Appendix: Fluorine retention in tungsten from WF₆, an inverse problem

1. Model and conventions

A tungsten film grows from WF₆ at steady rate G, in layers of thickness a. J is the number of fluorine atoms arriving in WF₆ per area and time, six for each molecule. A fraction s of them joins a surface population of areal density n. Each member is lost to the gas at the first-order rate constant kd.

Surface diffusion is taken to keep n uniform. In a time dt, new layer covers the area fraction G dt/a, and a fraction p of the fluorine on that area is buried. The rest stays on the surface. Buried fluorine stays in place, and its volume is left out of G. The population is dilute, so that s, kd and p do not depend on n. The balance is

dn/dt = sJ − kd n − pGn/a.

In the steady state, n = a s J/(a kd + pG). The buried flux pGn/a equals CG, where C is the number of fluorine atoms per film volume. Hence

C = pn/a = s J p/(a kd + pG).

With u = a kd/p this becomes

C = (sJ/G) · G/(u + G) = sJ/(u + G).

The factor G/(u + G) is the probability that an adsorbed atom is buried before it desorbs, so u is the growth rate at which half are buried. At fixed s, J and u, faster growth raises this probability but lowers C, because the buried flux CG = sJG/(u + G) rises less than in proportion to G.

2. Data and question

The readings are made up for the exercise and rounded. Three films are grown at one temperature, one hydrogen pressure and J = 3 × 10¹⁸ cm⁻² s⁻¹. The silane supply sets G, and s, kd and p are taken as equal in all runs.

Run 1: G₁ = 0.5 nm/s, C₁ = 3.68 × 10¹⁹ cm⁻³
Run 2: G₂ = 4 nm/s, C₂ = 1.48 × 10¹⁹ cm⁻³
Run 3: G₃ = 1.5 nm/s, C₃ = 2.52 × 10¹⁹ cm⁻³

Each C has an independent relative standard error r = 3 percent. The ratio C/J has a further relative error g = 10 percent, common to all runs.

In a separate test, WF₆ and silane are stopped while temperature and hydrogen pressure are kept. After t = 5 s the surface fluorine has fallen to the fraction f = 0.37 of its initial value, with standard error σf = 0.02. The layer thickness is assumed to be a = 0.2 nm. G, t and a are treated as free of error.

Find s, kd and p from runs 1 and 2 and the decay, then test the result on run 3.

3. Solution

Film concentrations depend on kd and p through u alone, so they cannot separate the two. Equating C₁(u + G₁) and C₂(u + G₂) gives

u = (C₂G₂ − C₁G₁)/(C₁ − C₂) = 1.85 nm/s,
s = C₁(u + G₁)/J = 2.89 × 10⁻⁶.

With J = 0 and G = 0 the balance gives f = exp(−kd t). Therefore

kd = ln(1/f)/t = 0.199 s⁻¹,
p = a kd/u = 0.0214.

The value of p rests on the assumed a; those of u, s and kd do not.

4. How the errors carry through

Write δ for a small error and keep first order. Differentiating u gives

δu = −K(δln C₁ − δln C₂), K = (u + G₁)(u + G₂)/(G₂ − G₁).

A common scale error cancels in the difference. The independent errors add in quadrature:

σu/u = √2 r K/u = 9.0 percent.

For s, inserting δu into δln s = δln(C₁/J) + δu/(u + G₁) gives, for the independent errors,

δln s = [(u + G₂) δln C₂ − (u + G₁) δln C₁]/(G₂ − G₁).

The two coefficients sum to 1, so the common error g passes to s in full:

(σs/s)² = r²[(u + G₁)² + (u + G₂)²]/(G₂ − G₁)² + g².

This gives σs/s = 11 percent.

The decay gives σkd/kd = σf/[f ln(1/f)] = 5.4 percent. Since p = a kd/u and the two measurements are independent,

σp/p = √[(σkd/kd)² + (σu/u)²] = 11 percent.

The amplification K/u also guides the choice of runs. For fixed G₁ and G₂ it is smallest at u = √(G₁G₂), where it equals (√G₂ + √G₁)/(√G₂ − √G₁) = 2.09. Here K/u = 2.12.

5. Test on run 3

The model predicts C₃ = sJ/(u + G₃) = 2.58 × 10¹⁹ cm⁻³. Since 1/C is linear in G,

1/C₃ = (1 − w)/C₁ + w/C₂, w = (G₃ − G₁)/(G₂ − G₁).

With b = (1 − w)C₃/C₁, the prediction has δln C₃ = b δln C₁ + (1 − b) δln C₂. The common error shifts prediction and reading alike. Their difference thus has the relative standard error r√[1 + b² + (1 − b)²] = 3.7 percent. The logarithm of predicted over measured C₃ is 2.5 percent, within one standard error.

Fluorine concentration C is plotted against growth rate G for fixed J = 3 × 10¹⁸ cm⁻² s⁻¹, s = 2.89 × 10⁻⁶ and u = 1.85 nm/s. The model curve passes through runs 1 and 2 by construction, and the reading of run 3, which played no part in finding s and u, lies slightly below it.

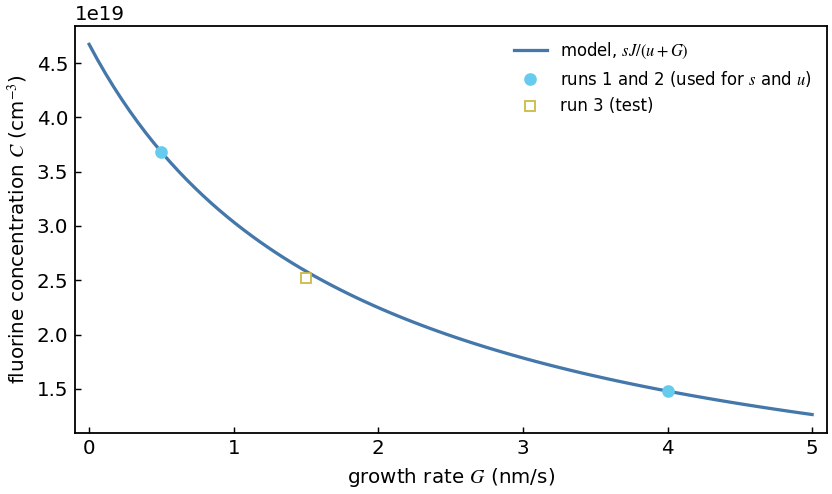

The dilute premise can be checked from n = aC/p. Its largest value, in run 1, is 3.43 × 10¹³ cm⁻². For an assumed site density of 10¹⁵ cm⁻², this is a coverage of 3.4 percent.